## Worked problem: a five-node linear autoencoder for exhaust mass spectra

### Statement

A mass spectrometer on a CVD exhaust line records the ion current in $n=$ 50 channels for each wafer. After subtraction of the mean spectrum, one trace is a vector $x\in\mathbb R^n$ with $\langle x\rangle=0$, in pA. A linear autoencoder of bottleneck width $k=5$ encodes it as $z=Ax$ and decodes it as $\hat x=Bz$, where $A$ is $k\times n$ and $B$ is $n\times k$. The mean squared reconstruction error is summed over channels and averaged over traces:

$$J=\langle\lVert x-BAx\rVert^2\rangle .$$

The traces follow a model whose parameters are all assumed. The channels form ten families, each with an assumed size of $q=$ 5 channels. Channel $j$ of family $a$ reads $x_j=f_a+\varepsilon_j$. The family signals $f_a$ have zero mean and the standard deviations $s_a$ below.

| Family $a$ | 1 | 2 | 3 | 4 | 5 | 6 | 7 | 8 | 9 | 10 |
|---|---|---|---|---|---|---|---|---|---|---|
| $s_a$ (pA) | 4 | 3 | 2.5 | 2 | 1.5 | 1.2 | 0.8 | 0.6 | 0.4 | 0.3 |

Family 1 stands for the precursor and family 2 for a by-product. Their signals have correlation coefficient $-r$ with $r=$ 0.9; all other pairs of families are uncorrelated. The detector noise $\varepsilon_j$ has zero mean and an assumed standard deviation $\sigma=$ 0.2 pA in every channel, and is uncorrelated between channels and with the $f_a$.

1. Derive the minimum of $J$ and an optimal product $BA$ for a general covariance matrix.
2. Evaluate the minimum for the model. Compare it with an autoencoder whose nodes hold the averages of families 1 to 5 and whose decoder copies each average to the channels of its family.
3. Two traces deviate from the mean in families 1 and 2 alone. In trace I all ten of these channels read $+d$, with $d=$ 3 pA. In trace II family 1 reads $+d$ and family 2 reads $-d$. Find the squared residual of each under the optimal autoencoder.

### Solution

**1. The optimal product.** Let $C=\langle xx^{T}\rangle$ have orthonormal eigenvectors $v_i$ and eigenvalues $\lambda_1\ge\dots\ge\lambda_n\ge0$. Write $M=BA$. Every output $Mx$ lies in the column space of $B$, hence in some $k$-dimensional subspace. Let $P$ be the orthogonal projector onto that subspace. Since $x-Px$ is orthogonal to $Px-Mx$,

$$J=\langle\lVert x-Px\rVert^2\rangle+\langle\lVert Px-Mx\rVert^2\rangle\ \ge\ \operatorname{tr}C-\operatorname{tr}(PC).$$

Equality holds for $M=P$. It remains to maximise

$$\operatorname{tr}(PC)=\sum_{i=1}^n\lambda_iw_i,\qquad w_i=v_i^{T}Pv_i .$$

Because $P$ is a projector of rank $k$, the weights satisfy $0\le w_i\le1$ and $\sum_iw_i=k$. The second property gives the identity

$$\sum_{i\le k}\lambda_i-\sum_{i=1}^n\lambda_iw_i=\sum_{i\le k}(\lambda_i-\lambda_k)(1-w_i)+\sum_{i>k}(\lambda_k-\lambda_i)w_i .$$

Both sums on the right are non-negative, so $\operatorname{tr}(PC)\le\sum_{i\le k}\lambda_i$. The projector onto the leading $k$ eigenvectors reaches this bound. Therefore

$$\boxed{J_{\min}=\sum_{i>k}\lambda_i,\qquad BA=V_kV_k^{T},\qquad V_k=(v_1,\dots,v_k)}$$

This is the PCA reconstruction. If $\lambda_k>\lambda_{k+1}$, equality forces $w_i=0$ for all $i>k$, which fixes $P=V_kV_k^{T}$. If $C$ is also positive definite, $\langle\lVert Px-Mx\rVert^2\rangle=0$ forces $M=P$, and the optimal product is unique. The factors are not: $A=GV_k^{T}$ and $B=V_kG^{-1}$ give the same product for every invertible $k\times k$ matrix $G$.

**2. The spectrum of the model.** Let $u_a$ be the unit vector with entries $1/\sqrt q$ on family $a$ and zero elsewhere. With $S_{ab}=\langle f_af_b\rangle$,

$$C=q\sum_{a,b}S_{ab}\,u_au_b^{T}+\sigma^2I .$$

Each eigenvalue $\mu$ of $S$ thus gives an eigenvalue $q\mu+\sigma^2$ of $C$. The remaining 40 eigenvalues, for directions orthogonal to all $u_a$, equal $\sigma^2$.

Families 3 to 10 contribute $\mu=s_a^2$. Families 1 and 2 share the block

$$\begin{pmatrix}s_1^2&-rs_1s_2\\-rs_1s_2&s_2^2\end{pmatrix},\qquad
\mu_\pm=\frac{s_1^2+s_2^2}{2}\pm\sqrt{\left(\frac{s_1^2-s_2^2}{2}\right)^2+r^2s_1^2s_2^2}.$$

The data give $\mu_+=$ 23.9 pA² and $\mu_-=$ 1.15 pA². The weakest of families 3 to 6 has $s_6^2=$ 1.44 pA², which exceeds $\mu_-$, and $s_7^2=$ 0.640 pA² lies below $\mu_-$. The five leading eigenvalues of $S$ are therefore $\mu_+,s_3^2,s_4^2,s_5^2,s_6^2$. The discarded eigenvalues of $C$ sum to

$$J_{\min}=q\left(\mu_-+s_7^2+s_8^2+s_9^2+s_{10}^2\right)+(n-k)\sigma^2 .$$

The first term is 12.0 pA² and the second is 1.80 pA², so

**$J_{\min}=$ 13.8 pA².**

The total variance is $\operatorname{tr}C=q\sum_as_a^2+n\sigma^2=$ 203 pA². The five nodes leave 6.79 % of it unreconstructed, which corresponds to a root-mean-square error of $\sqrt{J_{\min}/n}=$ 0.525 pA per channel.

The autoencoder built on family averages has $BA=\sum_{a\le5}u_au_a^{T}$. Since $u_a^{T}Cu_a=qs_a^2+\sigma^2$, its error is

$$J_{\text{fam}}=\operatorname{tr}C-\sum_{a\le5}u_a^{T}Cu_a=q\sum_{a=6}^{10}s_a^2+(n-k)\sigma^2,$$

or 15.2 pA². The excess over the minimum is $q(s_6^2-\mu_-)=$ 1.46 pA². It arises because this design spends two nodes on the correlated families 1 and 2, whereas the optimum spends one there and uses the other for family 6.

The two errors cross at $r=$ 0.874, and only above this value does a single node for families 1 and 2 give the smaller error. The curves show $J$ against $r$ for the design that keeps $v_+$ and families 3 to 6 and for the one built on family averages, with $k=5$, $\sigma=$ 0.2 pA and all $s_a$ held at their tabulated values.

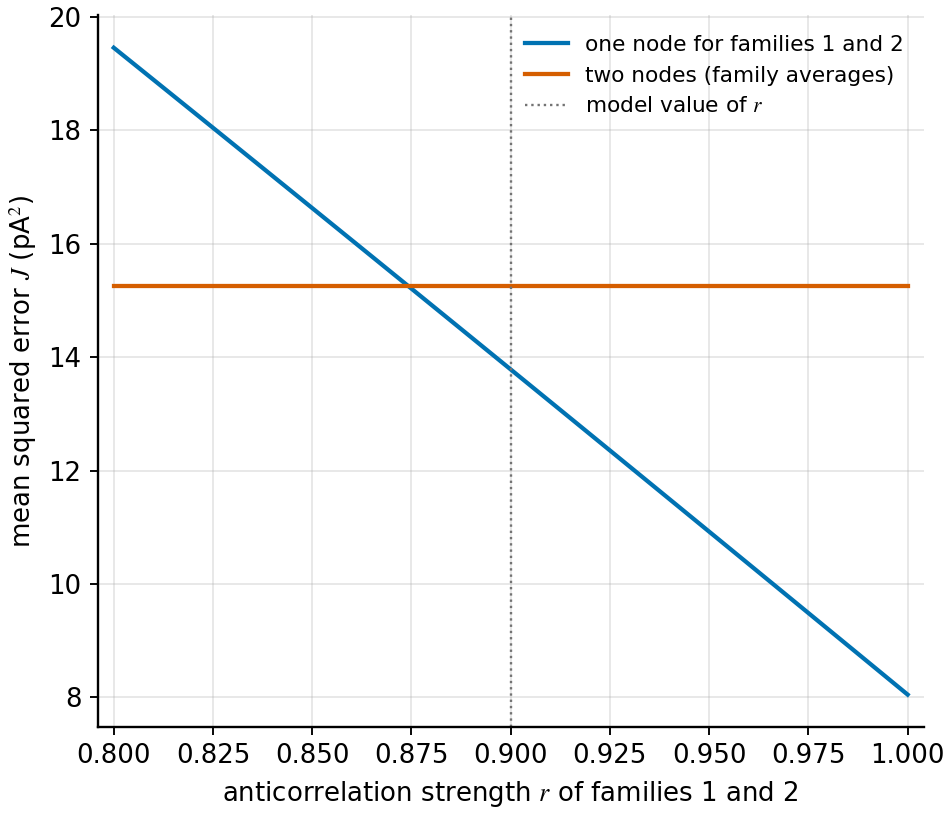

**3. Residuals of the two traces.** In the plane of $u_1$ and $u_2$ the eigenvectors are

$$v_+=\cos\theta\,u_1-\sin\theta\,u_2,\qquad v_-=\sin\theta\,u_1+\cos\theta\,u_2 .$$

The first row of the eigenvalue equation for $v_+$ reads $s_1^2\cos\theta+rs_1s_2\sin\theta=\mu_+\cos\theta$, so

$$\tan\theta=\frac{\mu_+-s_1^2}{rs_1s_2},$$

and $\theta=$ 36.0°. The optimal autoencoder keeps $v_+$ and discards $v_-$.

The traces are $x=\sqrt q\,d\,(u_1\pm u_2)$, with the upper sign for I and the lower for II. Both have the same squared length $2qd^2=$ 90 pA². Their residual is the component along $v_-$:

$$\lVert x-\hat x\rVert^2=(v_-^{T}x)^2=qd^2(\sin\theta\pm\cos\theta)^2=qd^2(1\pm\sin2\theta).$$

| Trace | Families 1, 2 | Squared residual (pA²) | Ratio to $J_{\min}$ |
|---|---|---|---|
| I | $+d,\ +d$ | 87.8 | 6.37 |
| II | $+d,\ -d$ | 2.19 | 0.159 |

Trace II follows the modelled anticorrelation of precursor and by-product, and its residual lies below the mean $J_{\min}$. Trace I breaks that anticorrelation, and its residual lies above the mean. The squared residual thus separates two deviations of equal size by their direction relative to the retained subspace.